QUESTION

Oscillating shear stress on a wafer in a megasonic bath: how thick is the viscous layer, and why is the stress out of step with the flow?

A flat wafer is held fixed in a megasonic bath. Outside a thin layer at its surface, the liquid moves back and forth along the wafer with velocity U cos(ωt). At the surface itself the liquid must be at rest.

How thick is the layer in which the velocity drops to zero? What shear stress does the liquid exert on the wafer, and what is its phase relative to the outer velocity? I would like to see every step, and then numbers for water at 65 °C and 3 MHz with a velocity amplitude of 0.1 m/s.

ANSWER

The result

With density ρ, viscosity μ and kinematic viscosity ν = μ/ρ, the layer has the thickness

  δ = √(2ν/ω),

and the shear stress on the wafer is

  τ(t) = U √(ρμω) cos(ωt + π/4).

The stress leads the outer velocity by 45°, one eighth of a cycle. The derivation follows.

Conventions

The x axis runs along the wafer in the direction of the oscillation. The y axis points from the wafer into the liquid, with the wafer surface at y = 0 and the liquid at y > 0. The velocity along x is u, and U > 0 is the amplitude of the outer velocity, so its peak-to-peak range is 2U. The angular frequency is ω = 2πf, where f is the frequency in cycles per unit time.

The stress τ is the force per area that the liquid exerts on the wafer, counted positive along +x. For a Newtonian liquid in parallel flow it is

  τ = μ ∂u/∂y at y = 0.

An oscillation cos(ωt + φ) with 0 < φ < π leads cos(ωt) by the phase φ: its peak comes earlier by the time φ/ω.

Premises

1. The liquid is Newtonian and incompressible, with constant ρ and μ.

2. The wafer is a fixed, flat, unbounded plane, and the liquid does not slip on it: u = 0 at y = 0.

3. The flow is parallel to the wafer and the same at every point along it: the velocity is (u(y,t), 0, 0).

4. Far from the wafer, u approaches U cos(ωt). The difference between the two, together with its derivatives, decays at least as fast as some exponential exp(−y/L) with L > 0.

5. The motion has settled into a state that repeats with the period 2π/ω.

The pressure p below is the pressure after subtraction of its hydrostatic part, so gravity does not appear in the equations.

Step 1. Reduce the equations of motion

Incompressibility requires the divergence of the velocity to vanish. The single velocity component u does not depend on x, so this condition is met.

The x component of the Navier–Stokes equation contains the convective term u ∂u/∂x + v ∂u/∂y + w_z ∂u/∂z, where v and w_z are the other two velocity components. The first part vanishes because u does not depend on x, and the others vanish because v = w_z = 0. What remains is linear, without any assumption that U is small:

  ρ ∂u/∂t = −∂p/∂x + μ ∂²u/∂y².    (1)

The y and z components reduce to ∂p/∂y = 0 and ∂p/∂z = 0. The pressure therefore depends on x and t alone, and ∂p/∂x has the same value at every height y.

Step 2. Find the pressure gradient from the outer flow

Let y grow without bound in equation (1). By premise 4, the viscous term tends to zero and ∂u/∂t tends to the acceleration of the outer flow. Hence

  −∂p/∂x = ρ d[U cos(ωt)]/dt = −ρωU sin(ωt).    (2)

Since the gradient does not depend on y, equation (2) holds inside the layer too. The liquid next to the wafer is thus driven by the same pressure gradient as the liquid far away.

Step 3. Write an equation for the velocity deficit

Define the deficit as the amount by which the liquid falls short of the outer velocity:

  w(y,t) = U cos(ωt) − u(y,t).

Insert u = U cos(ωt) − w and equation (2) into equation (1). The acceleration of the outer flow appears on both sides and cancels. Because U cos(ωt) does not depend on y, the viscous term becomes −μ ∂²w/∂y². Division by −ρ gives

  ∂w/∂t = ν ∂²w/∂y².    (3)

This is a diffusion equation with diffusivity ν. Its boundary conditions follow from premises 2 and 4:

  w(0,t) = U cos(ωt),  w → 0 for y → ∞.    (4)

Step 4. Show that there is one periodic solution at most

Suppose two periodic solutions satisfy (3) and (4), and let d be their difference. Then d obeys the diffusion equation, vanishes at y = 0 and decays for large y. Multiply its equation by d and integrate over y. Integration by parts gives

  d/dt ∫ ½d² dy = −ν ∫ (∂d/∂y)² dy,

with both integrals taken from 0 to ∞. The boundary terms vanish, at the wafer because d = 0 and far away because d decays.

Now integrate over one period. The left side gives zero, since d returns to its initial value. The right side is an integral of a quantity that is nowhere positive, so it can be zero only if ∂d/∂y = 0 everywhere. With d = 0 at the wafer, this means d = 0 throughout the liquid.

It is therefore enough to find one periodic function that meets the conditions. No other solution can compete with it.

Step 5. Solve for the deficit

Try a deficit that oscillates at the driving frequency, written with a complex amplitude W(y):

  w(y,t) = Re[W(y) exp(iωt)].

Equation (3) has real coefficients, so this w satisfies it whenever

  iωW = ν d²W/dy².    (5)

An exponential W = exp(−κy) solves (5) if κ² = iω/ν. To take the root, note that (1 + i)² = 1 + 2i − 1 = 2i, so that i = (1 + i)²/2. Therefore

  κ = ±(1 + i) √(ω/(2ν)) = ±(1 + i)/δ,  with δ = √(2ν/ω).    (6)

The general solution of (5) is the sum of the two exponentials:

  W(y) = A exp[−(1 + i)y/δ] + B exp[+(1 + i)y/δ].

The second term grows with y, and the decay condition requires B = 0. At the wafer, w = U cos(ωt) requires A = U. With the scaled height η = y/δ, the deficit is

  w = U Re{exp(−η) exp[i(ωt − η)]} = U exp(−η) cos(ωt − η).

The velocity follows as

  u(y,t) = U [cos(ωt) − exp(−η) cos(ωt − η)].    (7)

At η = 0 the two cosines cancel, as the no-slip condition demands. For large η the second term vanishes and the outer flow remains.

Step 6. Read off the thickness

The amplitude of the deficit is U exp(−y/δ). It falls by a factor e over each distance δ, and this defines the thickness δ of the viscous layer. The deficit has fallen to a fraction ε of U at the height y = δ ln(1/ε). For ε = 1/100 that height is 4.61 δ.

The deficit also has a phase that falls behind by one radian per distance δ. At y = πδ it is opposite in phase to the outer flow, and equation (7) gives there

  u = U [1 + exp(−π)] cos(ωt).

At this height the liquid moves with a larger amplitude than the outer flow. The velocity amplitude therefore does not rise monotonically to U.

Step 7. Calculate the wall shear stress

Differentiate equation (7) with respect to y. The product rule, with dη/dy = 1/δ, gives

  ∂u/∂y = (U/δ) exp(−η) [cos(ωt − η) − sin(ωt − η)].

The bracket can be written as one cosine. For any angle θ,

  √2 cos(θ + π/4) = √2 [cos θ cos(π/4) − sin θ sin(π/4)] = cos θ − sin θ,

since cos(π/4) = sin(π/4) = 1/√2. With θ = ωt − η,

  ∂u/∂y = (√2 U/δ) exp(−η) cos(ωt − η + π/4).    (8)

At the wafer η = 0, and multiplication by μ gives

  τ(t) = (√2 μU/δ) cos(ωt + π/4).

Insert δ from (6) into the amplitude:

  √2 μU/δ = √2 μU √(ω/(2ν)) = μU √(ρω/μ) = U √(ρμω).

This yields the result

  τ(t) = τ₀ cos(ωt + π/4),  τ₀ = U √(ρμω).    (9)

The estimate μU/δ, velocity amplitude divided by layer thickness, is too small by the factor √2. It counts one of the two equal parts of the slope, the cosine, and misses the sine.

Step 8. Check amplitude and phase with the momentum balance

The stress can also be found without a derivative at the wall. Integrate equation (3) over the whole liquid:

  d/dt ∫ w dy = ν [∂w/∂y]₀^∞ = −ν ∂w/∂y at y = 0.

Since ∂w/∂y = −∂u/∂y, the right side is τ/ρ. Thus

  τ = d/dt [ρ ∫ w dy].    (10)

The bracket is the momentum per wafer area that the liquid lacks in comparison with the undisturbed outer flow. Its integral follows from the complex form of the deficit, with ∫ exp[−(1 + i)η] dη = 1/(1 + i) = (1 − i)/2:

  ρ ∫ w dy = ½ρUδ [cos(ωt) + sin(ωt)] = (ρUδ/√2) cos(ωt − π/4).

The missing momentum lags the outer velocity by one eighth of a cycle. A time derivative multiplies the amplitude by ω and advances the phase by a quarter of a cycle. The stress therefore has the phase −π/4 + π/2 = +π/4 and the amplitude

  ρωUδ/√2 = ρU √(νω) = U √(ρμω).

Both agree with equation (9). The balance also explains the lead: the stress follows the rate at which the momentum deficit changes, and not the deficit itself.

Step 9. Follow the stress through the cycle

Three moments show what the phase means.

- At ωt = 0 the outer velocity is at its peak U. The stress has passed its own peak and has the value τ₀/√2.

- At ωt = π/4 the outer velocity is still U/√2, but the stress is zero.

- At ωt = π/2 the outer velocity is zero, and the stress is −τ₀/√2.

Between the second and third moments, the outer liquid still moves in the +x direction while the wafer is pulled in the −x direction. Close to the wafer, a Taylor expansion in y gives

  u = τ(t) y/μ + terms of order y²,    (11)

so the liquid nearest the wall has already reversed during this part of the cycle. The cause lies in equation (2). From ωt = 0 to π/2 the pressure gradient pushes all the liquid backwards, and the liquid near the wafer has less forward momentum to lose.

Step 9 is illustrated by the velocity profiles of equation (7) at its three moments, with the velocity in units of U and the height in units of δ. The slope at the wafer, which sets the stress, is positive at ωt = 0, zero at ωt = π/4 and negative at ωt = π/2. At the last moment the liquid near the wafer moves backwards, while the outer liquid is at rest.

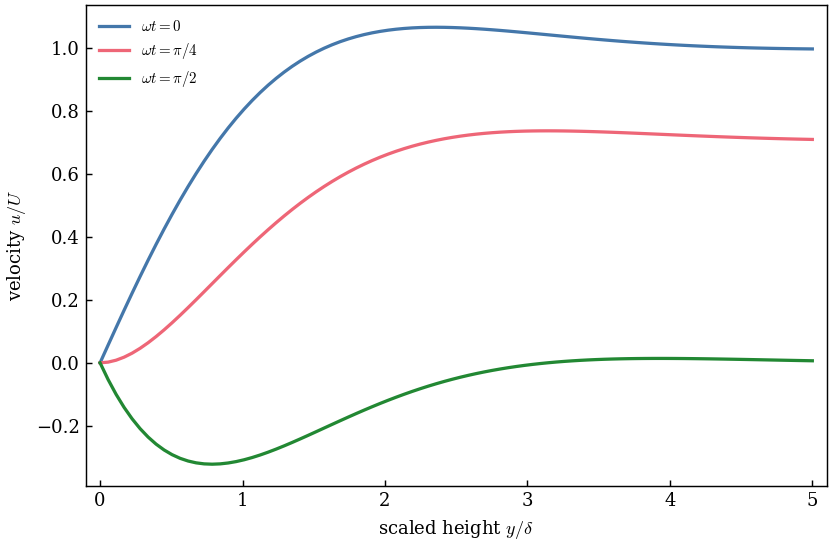

Step 10. Find the power dissipated in the layer

The phase also fixes how much energy the layer turns into heat. Multiply equation (3) by ρw and integrate over y by parts. With w = U cos(ωt) and −μ ∂w/∂y = τ at the wafer,

  d/dt ∫ ½ρw² dy = τ U cos(ωt) − μ ∫ (∂u/∂y)² dy.

Over a full period the left side averages to zero. The last term is the viscous dissipation per wafer area, so its mean D equals the mean of τ U cos(ωt).

By equation (8), the slope has the amplitude (√2 U/δ) exp(−η). The mean square of a cosine is 1/2, which gives

  D = μ (U²/δ²) ∫ exp(−2y/δ) dy = μU²/(2δ).    (12)

The mean of τ U cos(ωt) is ½τ₀U cos(π/4) = τ₀U/(2√2). With τ₀ = √2 μU/δ this is again μU²/(2δ), which confirms the size of the phase angle. A stress in phase with the outer velocity would give √2 times this mean for the same amplitudes.

Step 11. Find the velocity at a given height

A small particle on the wafer sits inside the layer, and the velocity there differs from U. Expand the second cosine in equation (7):

  u = U {[1 − exp(−η) cos η] cos(ωt) − exp(−η) sin η sin(ωt)}.

The amplitude is the root of the sum of the two squared coefficients:

  |u| = U √[1 − 2 exp(−η) cos η + exp(−2η)].    (13)

This is the velocity of the liquid without the particle. For small η it approaches √2 Uη, which is the amplitude τ₀y/μ contained in equation (11).

Numbers for the bath

The bath is described by a model liquid that stands for water at 65 °C. Its density is assumed to be 980 kg/m³ and its viscosity 0.43 mPa s. The temperature enters through these two parameters, and the results below are those of the model. The outer velocity amplitude is the given 0.1 m/s.

Angular frequency:
  ω = 2πf = 1.88 × 10⁷ s⁻¹

Kinematic viscosity:
  ν = μ/ρ = 0.439 mm²/s

Thickness of the layer:
  δ = √(2ν/ω) = 216 nm

Amplitude of the wall shear stress:
  τ₀ = U √(ρμω) = 282 Pa

Time by which the stress peak precedes the velocity peak:
  (π/4)/ω = 1/(8f) = 41.7 ns

Mean power dissipated per wafer area:
  D = μU²/(2δ) = 9.96 W/m²

At a height of 50 nm above the wafer, equation (13) gives a velocity amplitude of 0.0292 m/s. The linear estimate τ₀y/μ gives 0.0328 m/s, which is larger: at this height the profile already bends away from its tangent at the wall.

The formulas also show what a change of frequency does. At fixed U, ρ and μ, four times the frequency halves δ and doubles τ₀. The lead of one eighth of a cycle stays the same, because neither the frequency nor the liquid's properties enter the phase π/4.